# Which changes speed up a K⁺ ion in a hollandite channel?

**The model.** A single K⁺ ion moves along a rigid channel of a hollandite, without interaction with other mobile ions. The coordinate is $x$, the potential energy

$$V(x)=\frac E2\cos\frac{2\pi x}{a},$$

so $E$ is the full height from well to top. The friction force is $-m\gamma\dot x$. The motion is overdamped: inertia is dropped, on the premise that $\gamma$ is large against the well frequency $\omega_0=(2\pi/a)\sqrt{E/2m}$. With $k$ the Boltzmann constant and $\langle\cdot\rangle$ the plain average over one period, the result is

$$D=\frac{D_{\rm free}}{\langle e^{V/kT}\rangle\langle e^{-V/kT}\rangle}\le D_{\rm free},\qquad D_{\rm free}=\frac{kT}{m\gamma}.$$

The start is $T=$ 600 K and $m=$ 39 amu, with assumed values $E=$ 0.25 eV, $a=$ 0.3 nm and $\gamma=$ 2 × 10¹⁴ s⁻¹. They give $\gamma/\omega_0=$ 17.2.

**The question.** What happens to $D$ if one of these changes is made, with all else fixed?

1. The temperature rises to 700 K.
2. Compression raises $E$ by an assumed 20 meV.
3. The ion is replaced by the isotope of mass 41 amu.
4. The period $a$ grows by 2 %.
5. The cosine becomes a square wave of the same height $E$.

## Comments on the formula

**Beside the two averages: where does each come from?** The flux of the probability density $P$ is

$$J=-D_{\rm free}\,e^{-V/kT}\frac{d u}{dx},\qquad u=e^{V/kT}P.$$

In a steady state $J$ is constant. Integration over one period, from any starting point, gives

$$u(x+a)-u(x)=-\frac{Ja}{D_{\rm free}}\langle e^{V/kT}\rangle .$$

The density averaged over a period is $c=\langle u\,e^{-V/kT}\rangle$. From one period to the next it therefore changes by

$$\Delta c=-\frac{Ja}{D_{\rm free}}\langle e^{V/kT}\rangle\langle e^{-V/kT}\rangle .$$

Fick's law for the averaged density, $J=-D\,\Delta c/a$, yields the result. The first average measures the resistance of the tops, the second the storage in the wells.

**Beside "$\le D_{\rm free}$".** The Cauchy–Schwarz inequality gives

$$1=\langle e^{V/2kT}e^{-V/2kT}\rangle^2\le\langle e^{V/kT}\rangle\langle e^{-V/kT}\rangle .$$

For a continuous $V$, equality requires a constant $V$.

**Beside the Bessel function.** Put $z=E/2kT$ and $\theta=2\pi x/a$. Then

$$\langle e^{\pm V/kT}\rangle=\frac1{2\pi}\int_{-\pi}^{\pi}e^{\pm z\cos\theta}\,d\theta=I_0(z),\qquad D=\frac{D_{\rm free}}{I_0(z)^2}.$$

The two signs agree because $\theta\to\theta+\pi$ reverses the cosine. At the start, $D_{\rm free}=$ 6.40 × 10⁻¹⁰ m²/s and $D=$ 6.70 × 10⁻¹¹ m²/s.

**Beside the low-temperature limit: where did the factor $kT$ go?** For large $z$ the integral comes from $\theta$ near 0, where $\cos\theta\approx1-\theta^2/2$. The Gaussian integral gives $I_0(z)\to e^z/\sqrt{2\pi z}$, hence

$$D\to\frac{kT}{m\gamma}\,\frac{\pi E}{kT}\,e^{-E/kT}=\frac{\pi E}{m\gamma}\,e^{-E/kT}.$$

The $kT$ of free diffusion cancels against the thermal widths of well and top. At the start this limiting law gives 1.15 times the full $D$.

## Comments on the five changes

**1. Higher temperature**

*Reasoning.* $D_{\rm free}$ rises and $z$ falls. Since $I_0$ increases with $z>0$, both effects raise $D$. The limiting law estimates the factor as $\exp[(E/k)(1/T_1-1/T_2)]=$ 2.00, where $T_1$ and $T_2$ are the old and new temperatures.

*Calculation.* The full formula gives

$$\frac{D_2}{D_1}=\frac{T_2}{T_1}\left[\frac{I_0(z_1)}{I_0(z_2)}\right]^2,$$

which is 1.94. The difference from the estimate is explained by the local activation energy,

$$Q=-\frac{d\ln D}{d(1/kT)}=kT+E\,\frac{I_1(z)}{I_0(z)} .$$

It is 0.241 eV at the start and 0.238 eV at the end, below $E$ at both temperatures.

**2. Higher barrier**

*Reasoning.* $D$ falls, but by less than the Boltzmann factor of the added energy suggests. Differentiation gives

$$\frac{\partial\ln D}{\partial E}=-\frac1{kT}\frac{I_1(z)}{I_0(z)} .$$

The ratio $I_1/I_0$ is the mean of $\cos\theta$ with weight $e^{z\cos\theta}$, so it lies between 0 and 1 for $z>0$. The new $D$ must lie between $e^{-\Delta E/kT}=$ 0.679 and 1 times the old one.

*Calculation.* With $z'=(E+\Delta E)/2kT$, the factor $[I_0(z)/I_0(z')]^2$ is 0.743.

**3. Heavier isotope**

*Reasoning.* In the Born–Oppenheimer approximation $V$ does not depend on the nuclear mass, so both averages stay as they are. Mass enters through $m\gamma$, and the question is incomplete until it says what is fixed. If the rate $\gamma$ is fixed, $D$ falls as $1/m$. If the friction coefficient $\zeta=m\gamma$ is fixed, $D$ does not change.

*Calculation.* At fixed $\gamma$ the factor is $m_1/m_2=$ 0.951. At fixed $\zeta$ it is 1.

**4. Longer period**

*Reasoning.* Longer jumps seem to favour diffusion. Yet $E$ is fixed, so the slopes become gentler and the distances longer. In $\theta$ the averages contain no $a$, and $D$ stays the same.

*Calculation.* Define an equivalent total jump rate $\Gamma$ by $D=\Gamma a^2/2$. It changes by the factor $(a/a')^2=$ 0.961, where $a'$ is the new period, while the squared jump length changes by the inverse. The product is 1.

At low temperature this agrees with Kramers' overdamped escape rate. The cosine has equal curvature magnitudes at well and top, and there are two exits, so

$$\Gamma=2\,\frac{\omega_0^2}{2\pi\gamma}e^{-E/kT}=\frac{2\pi E}{m\gamma a^2}e^{-E/kT}.$$

**5. Square wave of equal height**

*Reasoning.* Let $V=+E/2$ on half of each period and $-E/2$ on the other half. Both averages become $\cosh z$. Since $I_0(z)$ is the average of $\cosh(z\cos\theta)$, it is smaller than $\cosh z$ for $z>0$, so $D$ falls although the barrier is unchanged. The ion now has a broad top to cross and a broad well to leave. For large $z$ the factor approaches $2/(\pi z)=4kT/(\pi E)$, which is 0.263 here.

*Calculation.* The full factor $[I_0(z)/\cosh z]^2$ is 0.299.

$D/D_{\rm free}$ is plotted against the barrier height $E$ at 600 K for the cosine, with its low-temperature limiting law, and for the square wave. The square wave lies below the full cosine result throughout, and their ratio moves further from 1 as $E$ grows. The limiting law approaches the full cosine result at high barriers but fails at low ones, where it even exceeds $D_{\rm free}$ over part of the range.

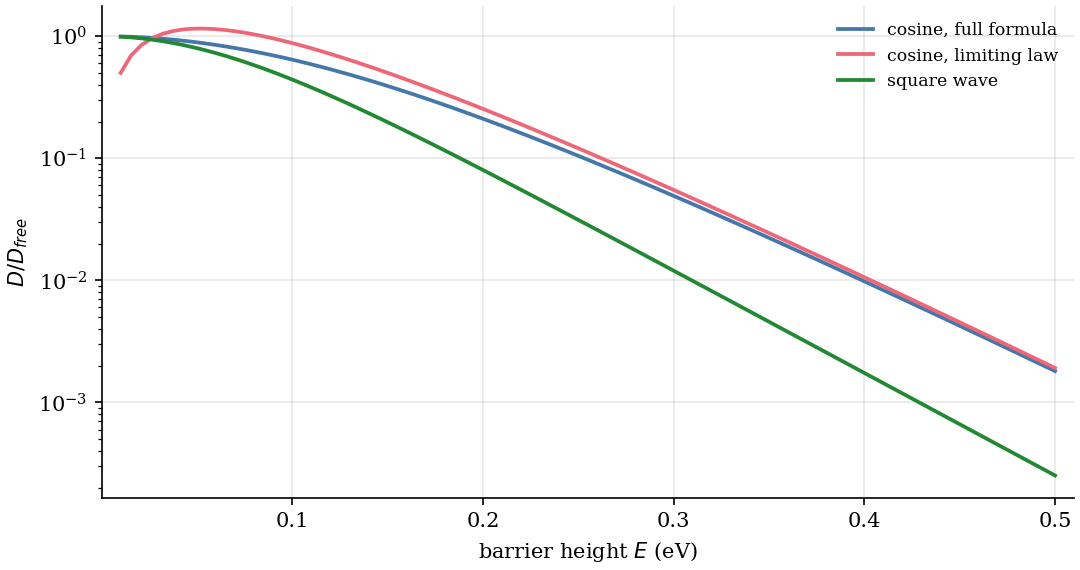

## Answer

| Change | Sign of the effect on $D$ | New $D$ / old $D$ |
|---|---|---|
| $T$ to 700 K | up | 1.94 |
| $E$ up by 20 meV | down | 0.743 |
| mass 41 amu, fixed $\gamma$ | down | 0.951 |
| mass 41 amu, fixed $m\gamma$ | none | 1 |
| $a$ up by 2 % | none | 1 |
| square wave, same $E$ | down | 0.299 |

These factors belong to the model with its assumed parameters. The height and the shape of the potential each alter $D$; its length scale, at fixed height, shape and friction, does not.